\section*{Problem}

A metallic compound $MO_x$ has one metal atom $M$ and $x$ oxygen atoms per formula unit. Charges $q_i$ are counted in units of the elementary charge and are positive when electrons are lost. The electronegativity of atom $i$, an energy, follows
\begin{equation}
\chi_i(q_i)=\chi_i\,e^{k_i q_i},\qquad \chi_i>0,\quad k_i>0 .
\label{eq:law}
\end{equation}
In the compound all electronegativities take one common value $W$. The vacuum level is the zero of energy, the Fermi level is placed at $E_F=-W$, and the surface-dipole step is set to zero. $W$ is then the estimated work function.

\begin{enumerate}
\item[(a)] Find the dimensionless groups and derive $W$.
\item[(b)] Treat small and large values of the composition and of the ratio $k_O/k_M$.
\item[(c)] Treat small and large values of $\chi_O/\chi_M$, and compare with the linearised law.
\item[(d)] Find the role of the size of $k$ and of a net charge $Q$ per formula unit.
\item[(e)] Evaluate the results for a model dioxide with the stoichiometry of RuO$_2$.
\end{enumerate}

The model dioxide has the assumed parameters $\chi_M=4.5$ eV, $\chi_O=7.5$ eV and a common $k=1.5$. These values define a model, and the resulting energies are the model's.

\section*{Solution}

\subsection*{(a) Groups and general result}

Give charge its own dimension. Then $k_M$ and $k_O$ are inverse charges, and $\chi_M$, $\chi_O$ and $W$ are energies. The independent groups are
\begin{equation}
r=\frac{\chi_O}{\chi_M},\qquad \kappa=\frac{k_O}{k_M},\qquad x,\qquad k_MQ,
\end{equation}
so that $W/\chi_M=F(r,\kappa,x,k_MQ)$. For a neutral compound with a common $k$, the last group is zero and $\kappa=1$. The size of $k$ therefore drops out of $W$ before any equation is solved.

Equalisation gives $q_i=\ln(W/\chi_i)/k_i$. Insert this into the charge balance $q_M+xq_O=Q$ and multiply by $k_M$:
\begin{equation}
\ln\frac{W}{\chi_M}+u\left(\ln\frac{W}{\chi_M}-L\right)=k_MQ,
\qquad u=\frac{x}{\kappa},\quad L=\ln r .
\end{equation}
Solving for $W$,
\begin{equation}
W=\chi_M\exp\!\left(\frac{uL+k_MQ}{1+u}\right).
\label{eq:general}
\end{equation}
Composition and the ratio of the $k_i$ enter through the single variable $u$. With $Q=0$ and $\kappa=1$,
\begin{equation}
W=\left(\chi_M\,\chi_O^{\,x}\right)^{1/(1+x)},
\label{eq:gm}
\end{equation}
the geometric mean over the atoms of the formula unit.

\subsection*{(b) Composition and ratio of the $k_i$}

Set $Q=0$ and hold $L$ fixed. For $u\ll1$, use $u/(1+u)=u-u^2+\dots$ in the exponent:
\begin{equation}
W=\chi_M\left[1+uL+u^2\left(\tfrac12L^2-L\right)+\dots\right].
\end{equation}
For $u\gg1$, write $W=\chi_O\,e^{-L/(1+u)}$ and expand in $1/u$:
\begin{equation}
W=\chi_O\left[1-\frac{L}{u}+\frac{1}{u^2}\left(\tfrac12L^2+L\right)+\dots\right].
\end{equation}
The metal fixes the first limit and oxygen the second. The crossover is at $u=1$, that is $x=\kappa$, where the two weights are equal and $W=\sqrt{\chi_M\chi_O}$.

A small inequality $\kappa=1+\eta$ changes the exponent $xL/(x+\kappa)$ by $-x\eta L/(1+x)^2$ to first order. Hence
\begin{equation}
W\simeq W_0\left[1-\frac{x\,\eta\,L}{(1+x)^2}\right],
\label{eq:eta}
\end{equation}
where $W_0$ is the value from \eqref{eq:gm}.

\subsection*{(c) Electronegativity ratio}

Let $f=u/(1+u)$. For $Q=0$ the result is the pure power $W=\chi_M r^{f}$ at every $r>0$, so the regimes of large and small $r$ carry no correction to this power. Near $r=1$,
\begin{equation}
W=\chi_M\left[1+fL+\tfrac12f^2L^2+\dots\right],
\end{equation}
and the crossover from this logarithmic regime to the power regime is set by $|fL|=1$, or $r=e^{\pm1/f}$.

Now linearise \eqref{eq:law} to $\chi_i(1+k_iq_i)$. Equalisation at a value $W_{\rm lin}$ and neutrality give
\begin{equation}
\left(\frac{W_{\rm lin}}{\chi_M}-1\right)+u\left(\frac{W_{\rm lin}}{\chi_O}-1\right)=0
\quad\Rightarrow\quad
W_{\rm lin}=\chi_M\frac{(1+u)\,r}{r+u},
\label{eq:lin}
\end{equation}
a weighted harmonic mean. Its limits are
\begin{equation}
W_{\rm lin}\simeq
\begin{cases}
(1+u)\,\chi_M\,(1-u/r), & r\gg u,\\[2pt]
\dfrac{1+u}{u}\,\chi_O\,(1-r/u), & r\ll u,
\end{cases}
\end{equation}
with the crossover at $r=u$. The linearised estimate saturates at large $r$, while the exponential law continues as $r^{f}$. Near $r=1$ the two differ at second order:
\begin{equation}
\frac{W}{W_{\rm lin}}=1+\tfrac12f(1-f)L^2+\dots
\label{eq:ratio}
\end{equation}

$W/\chi_M$ is plotted against $r$ for the exponential law and its linearised form, with $Q=0$ and $u=2$ held fixed. The two curves touch at $r=1$, and the linearised one lies lower on both sides. Beyond the crossover at $r=u$ it levels off towards $1+u$, while the exponential law remains a straight line on the logarithmic axes.

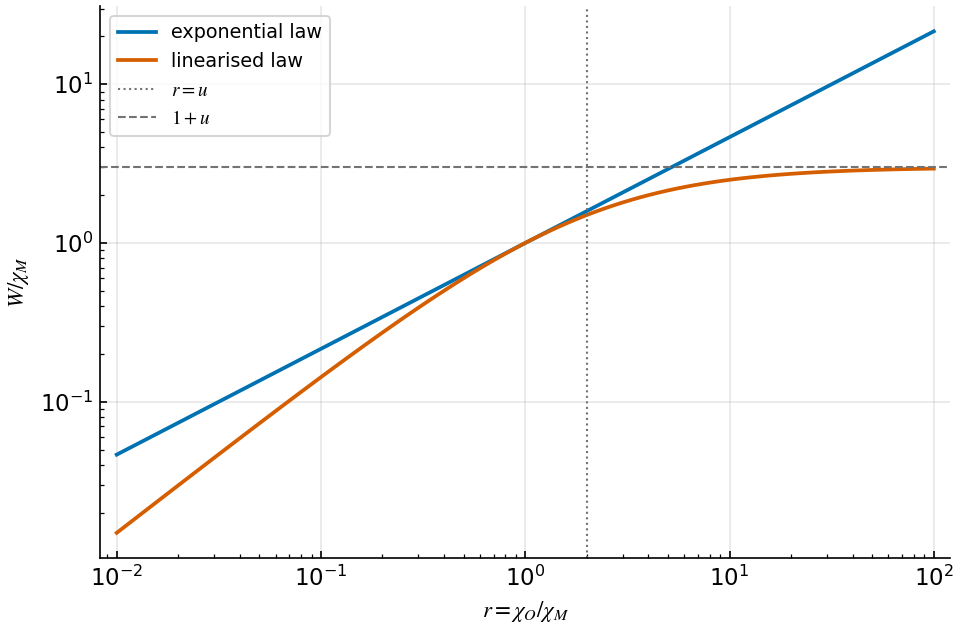

\subsection*{(d) Size of $k$ and net charge}

For $Q=0$ the metal charge is
\begin{equation}
q_M=\frac{fL}{k_M}.
\end{equation}
At fixed $\kappa$ it vanishes as $1/k_M$ for large $k_M$ and grows as $1/k_M$ for small $k_M$. It reaches magnitude 1 at $k_M=f|L|$. The product $k_Mq_M=fL$ does not depend on $k_M$, so $r$ and $u$, not the size of $k_M$, decide whether linearisation is justified.

A net charge makes $k_M$ visible in $W$. With the electrostatic potential of that charge omitted, \eqref{eq:general} gives
\begin{equation}
W(Q)=W(0)\,e^{\theta}=W(0)\left[1+\theta+\tfrac12\theta^2+\dots\right],
\qquad \theta=\frac{k_MQ}{1+u}.
\end{equation}
For $|\theta|\ll1$ the shift is linear. For large positive $\theta$ the work function grows exponentially, and for large negative $\theta$ it tends to zero. The crossover is at $|Q|=(1+u)/k_M$.

\subsection*{(e) Numbers for the model dioxide}

Here $x=u=2$, $f=2/3$ and $r=1.67$. Equation \eqref{eq:gm} gives
\begin{equation}
W_0=(\chi_M\chi_O^2)^{1/3}=6.33\ \text{eV}.
\end{equation}
The charges are $q_M=0.227$ and $q_O=-0.114$, which satisfy $q_M+2q_O=0$. The linearised law \eqref{eq:lin} gives 6.14 eV. The ratio $W_0/W_{\rm lin}$ is 1.031, against 1.029 from the second-order formula \eqref{eq:ratio}.

For an assumed $\kappa=1.2$ at unchanged $k_M$, \eqref{eq:general} gives 6.193 eV and the first-order formula \eqref{eq:eta} gives 6.182 eV. For an assumed net charge $Q=0.1$ with $\kappa=1$, the work function becomes 6.65 eV.

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Model dioxide \\ \hline
$u=x/\kappa$ & $1$ & $2$ \\
$r$, logarithmic to power & $e^{1/f}=4.48$ and $e^{-1/f}=0.223$ & $1.67$ \\
$r$, linearised law & $u=2$ & $1.67$ \\
$k$, unit metal charge & $f|L|=0.341$ & $1.5$ \\
$|Q|$ & $(1+u)/k=2$ & $0$ \\
\end{tabular}
\end{center}

The model dioxide lies on the oxygen-weighted side in $u$, inside the logarithmic regime in $r$, and on the side of $k$ where the metal charge is below 1. Its work function estimate is $W_0=6.33$ eV, under the premises of a common $k$, neutrality and zero surface dipole.